\section*{Desorption of a repelling adlayer in the quasi-chemical approximation}

Molecules occupy a lattice of sites, each site holding at most one molecule and having $z$ nearest neighbours. The coverage $\theta$ is the fraction of occupied sites, with $0<\theta<1$. The task is to find the desorption rate per site, $r=-d\theta/dt$, when neighbouring molecules repel each other. At each stop, write down your prediction before you read on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each pair of occupied nearest-neighbour sites adds an energy $w>0$. Other interactions are left out of the model.
\item Molecules desorb intact and one at a time. Readsorption is absent.
\item The energy of the transition state does not depend on the number of occupied neighbours. An isolated molecule has the barrier $E_0>zw$, and the prefactor $\nu$ is the same for all molecules.
\item The molecules rearrange fast enough for the adlayer to be in equilibrium among its configurations at the momentary coverage.
\item The lattice is treated as a tree: the neighbours of a site are connected with each other through that site alone. This is the quasi-chemical approximation.
\item The adlayer is uniform. All sites have the same coverage, and all branches of the tree have the same statistical weights.
\end{enumerate}

The temperature is $T$, Boltzmann's constant is $k_{\mathrm B}$, and
\begin{equation}
B=e^{-w/k_{\mathrm B}T},\qquad 0<B<1 .
\end{equation}

\subsection*{Step 1: one molecule with $i$ neighbours}

\textbf{Predict.} A molecule has $i$ occupied neighbours. Does repulsion raise or lower its desorption barrier, and by how much?

The $i$ pairs raise the energy of the adsorbed state by $iw$. By premise 3 the transition state stays where it was. The barrier is the difference between the two, so it falls to $E_0-iw$, and the rate constant is
\begin{equation}
k_i=\nu\,e^{-(E_0-iw)/k_{\mathrm B}T}=\nu\,e^{-E_0/k_{\mathrm B}T}\,e^{iw/k_{\mathrm B}T}.
\label{ki}
\end{equation}
Let $p_i$ be the probability that an occupied site has $i$ occupied neighbours. Adding up all surroundings gives
\begin{equation}
r=\theta\sum_{i=0}^{z}p_i k_i .
\label{rsum}
\end{equation}
What remains is to find $p_i$.

\subsection*{Step 2: the neighbours of one site}

In equilibrium a configuration with $N$ molecules and $N_{11}$ occupied neighbour pairs has the weight $\lambda^{N}B^{N_{11}}$. The activity $\lambda$ is fixed by the required coverage.

Pick a site with occupation $n$, which is 0 or 1, and let its neighbours have occupations $m_1,\ldots,m_z$. Removing the site cuts the tree into $z$ separate branches. Let $\phi(m)$ be the sum of the weights of all configurations of one branch whose first site has occupation $m$. The weight of the site and its neighbours is then
\begin{equation}
W(n;m_1,\ldots,m_z)=\lambda^{n}\prod_{j=1}^{z}\phi(m_j)\,B^{\,n m_j}.
\label{star}
\end{equation}

\textbf{Predict.} Suppose the central site is known to be occupied. Does the occupation of one neighbour then tell you anything about another?

It does not. For fixed $n$ the weight is a product with one factor per neighbour, so the neighbours are independent. Let $q$ be the probability that a given neighbour of an occupied site is occupied. The number of occupied neighbours then follows the binomial distribution
\begin{equation}
p_i=\frac{z!}{i!\,(z-i)!}\,q^{i}(1-q)^{z-i}.
\label{binom}
\end{equation}

\subsection*{Step 3: the sum over surroundings}

Insert (\ref{ki}) and (\ref{binom}) into (\ref{rsum}) and combine the powers with exponent $i$:
\begin{equation}
r=\nu\theta e^{-E_0/k_{\mathrm B}T}\sum_{i=0}^{z}\frac{z!}{i!\,(z-i)!}\left(q\,e^{w/k_{\mathrm B}T}\right)^{i}(1-q)^{z-i}.
\end{equation}
The binomial theorem sums the series:
\begin{equation}
r=\nu\,\theta\,e^{-E_0/k_{\mathrm B}T}\left[1-q+q\,e^{w/k_{\mathrm B}T}\right]^{z}.
\label{rate}
\end{equation}

\textbf{Predict.} Could you have replaced $i$ in the exponential by its mean value $zq$?

That would give a smaller rate when $0<q<1$. The exponential function is strictly convex, so by Jensen's inequality the mean of $e^{iw/k_{\mathrm B}T}$ exceeds $e^{zqw/k_{\mathrm B}T}$. Molecules in crowded surroundings gain more rate than those in sparse surroundings lose.

\subsection*{Step 4: the quasi-chemical relation}

Let $P_{nm}$ be the probability that the two ends of a bond have occupations $n$ and $m$. Equation (\ref{star}) gives the odds that a neighbour is occupied, first next to an occupied site and then next to a vacant one:
\begin{equation}
\frac{P_{11}}{P_{10}}=B\,\frac{\phi(1)}{\phi(0)},\qquad
\frac{P_{01}}{P_{00}}=\frac{\phi(1)}{\phi(0)} .
\end{equation}
Dividing the first by the second removes the unknown branch weights:
\begin{equation}
\frac{P_{11}P_{00}}{P_{10}P_{01}}=B=e^{-w/k_{\mathrm B}T}.
\label{qc}
\end{equation}
This has the form of a mass-action law for the exchange of two mixed pairs for one full and one empty pair.

Both ends of a bond have coverage $\theta$, so $P_{11}+P_{10}=\theta=P_{11}+P_{01}$. Hence $P_{10}=P_{01}$. Call this common value $x$. Since the four probabilities add up to 1,
\begin{equation}
P_{11}=\theta-x,\qquad P_{00}=1-\theta-x .
\label{pairs}
\end{equation}

\subsection*{Step 5: solving for the pair probability}

With (\ref{pairs}), relation (\ref{qc}) becomes $(\theta-x)(1-\theta-x)=Bx^{2}$. Multiplying out gives
\begin{equation}
(1-B)x^{2}-x+\theta(1-\theta)=0 .
\end{equation}
Its roots are
\begin{equation}
x_{\pm}=\frac{1\pm b}{2(1-B)},\qquad
b=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/k_{\mathrm B}T}\right)} .
\label{b}
\end{equation}
Because $4\theta(1-\theta)\le 1$, the quantity under the root is at least $B$, so $b$ is real and positive.

\textbf{Predict.} Which root is the physical one? Use the condition that no probability in (\ref{pairs}) may be negative.

The condition requires $x\le\theta$ and $x\le 1-\theta$, hence $x\le 1/2$. The root $x_+$ exceeds $1/[2(1-B)]$, which is itself larger than $1/2$, so it is excluded. To see that $x_-$ is allowed, consider $(\theta-x)(1-\theta-x)-Bx^{2}$. It is positive at $x=0$ and negative where $x$ equals the smaller of $\theta$ and $1-\theta$. A root therefore lies between these points, and it must be $x_-$.

Multiply the numerator and denominator of $x_-$ by $1+b$ and use $1-b^{2}=4\theta(1-\theta)(1-B)$:
\begin{equation}
x=\frac{1-b^{2}}{2(1-B)(1+b)}=\frac{2\theta(1-\theta)}{1+b}.
\end{equation}
The conditional probability is $q=P_{11}/\theta=1-x/\theta$, which gives
\begin{equation}
q=1-\frac{2(1-\theta)}{1+b}.
\label{q}
\end{equation}
Equations (\ref{rate}), (\ref{b}) and (\ref{q}) together are the quasi-chemical desorption rate.

\subsection*{Step 6: limits and a second route}

\textbf{Predict.} What should $q$ become when the repulsion vanishes, and what should the barrier become when the layer is nearly full?

For $w\to0$, $b\to1$ and $q\to\theta$. The bracket in (\ref{rate}) tends to 1, leaving first-order desorption with barrier $E_0$. For $\theta\to1$ at fixed $w$, again $b\to1$, but now $q\to1$. The bracket tends to $e^{w/k_{\mathrm B}T}$, and the barrier becomes $E_0-zw$, as it must when all $z$ neighbours are present.

At intermediate coverage and $w>0$, $b<1$. Equation (\ref{q}) then gives $1-q>1-\theta$, so $q<\theta$: molecules avoid each other. The bracket equals $1+q(e^{w/k_{\mathrm B}T}-1)$ and grows with $q$. The rate is therefore lower than for molecules placed at random at the same coverage, where $q=\theta$.

The rate can also be reached from the vacant sites. Summing (\ref{star}) over the neighbours, for $n=1$ and for $n=0$, gives
\begin{equation}
\frac{\theta}{1-\theta}=\lambda\left[\frac{\phi(0)+B\phi(1)}{\phi(0)+\phi(1)}\right]^{z}.
\label{odds}
\end{equation}
Next to an occupied site, $1-q=\phi(0)/[\phi(0)+B\phi(1)]$ and $q=B\phi(1)/[\phi(0)+B\phi(1)]$. Since $e^{w/k_{\mathrm B}T}=1/B$,
\begin{equation}
1-q+q\,e^{w/k_{\mathrm B}T}=\frac{\phi(0)+\phi(1)}{\phi(0)+B\phi(1)} .
\end{equation}
This is the inverse of the bracket in (\ref{odds}). Equation (\ref{rate}) can thus be written as
\begin{equation}
r=\nu\,e^{-E_0/k_{\mathrm B}T}\,\lambda\,(1-\theta).
\end{equation}
The rate is proportional to the activity of the adlayer times the fraction of vacant sites. This is the form that detailed balance requires for adsorption onto single vacant sites through a transition state that does not feel the neighbours.

\subsection*{Numerical illustration: a model of CO on Pd(100)}

Consider a model CO adlayer on the (100) face of a palladium contact. The sites are assumed to form a square lattice, so the number of neighbours $z$ is 4. The other assumed parameters are a prefactor $\nu$ of 10¹⁵ s$^{-1}$, an isolated-molecule barrier $E_0$ of 1.6 eV and a pair repulsion $w$ of 0.04 eV. The temperature is 500 K and the coverage is 0.4. The results belong to this model.

\textbf{Predict.} Will the chance of finding a given neighbour occupied be above or below the coverage?

The steps are:
\begin{enumerate}
\item The reduced repulsion $w/k_{\mathrm B}T$ is 0.928, so $B$ is 0.395.
\item Equation (\ref{b}) gives $b$ as 0.648, and (\ref{q}) gives $q$ as 0.272, below the coverage.
\item The bracket in (\ref{rate}), raised to the fourth power, is 4.02. Random placement would give 6.75, and inserting the mean number of neighbours would give 2.74.
\item Without repulsion the rate would be 0.0298 s$^{-1}$ per site. With repulsion it is 0.120 s$^{-1}$ per site.
\end{enumerate}

The terms of the sum show which molecules leave:

\begin{center}
\begin{tabular}{ccc}
Occupied neighbours & Fraction of molecules & Share of the rate \\
\hline
0 & 0.281 & 0.0700 \\
1 & 0.420 & 0.264 \\
2 & 0.235 & 0.374 \\
3 & 0.0584 & 0.236 \\
4 & 0.00545 & 0.0556
\end{tabular}
\end{center}

Molecules with two or more neighbours contribute more to the rate than their number suggests, and those with none or one contribute less.

The plot below shows the factor by which repulsion multiplies the rate as the coverage varies, with the temperature held at 500 K, $w$ at 0.04 eV and $z$ at 4. The three estimates agree for an empty and for a full layer. In between, the quasi-chemical result lies below that for random placement and above that obtained by inserting the mean number of neighbours $zq$.

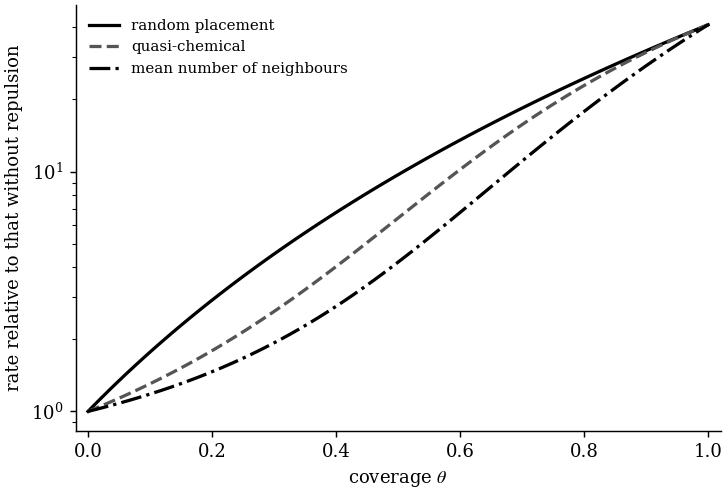

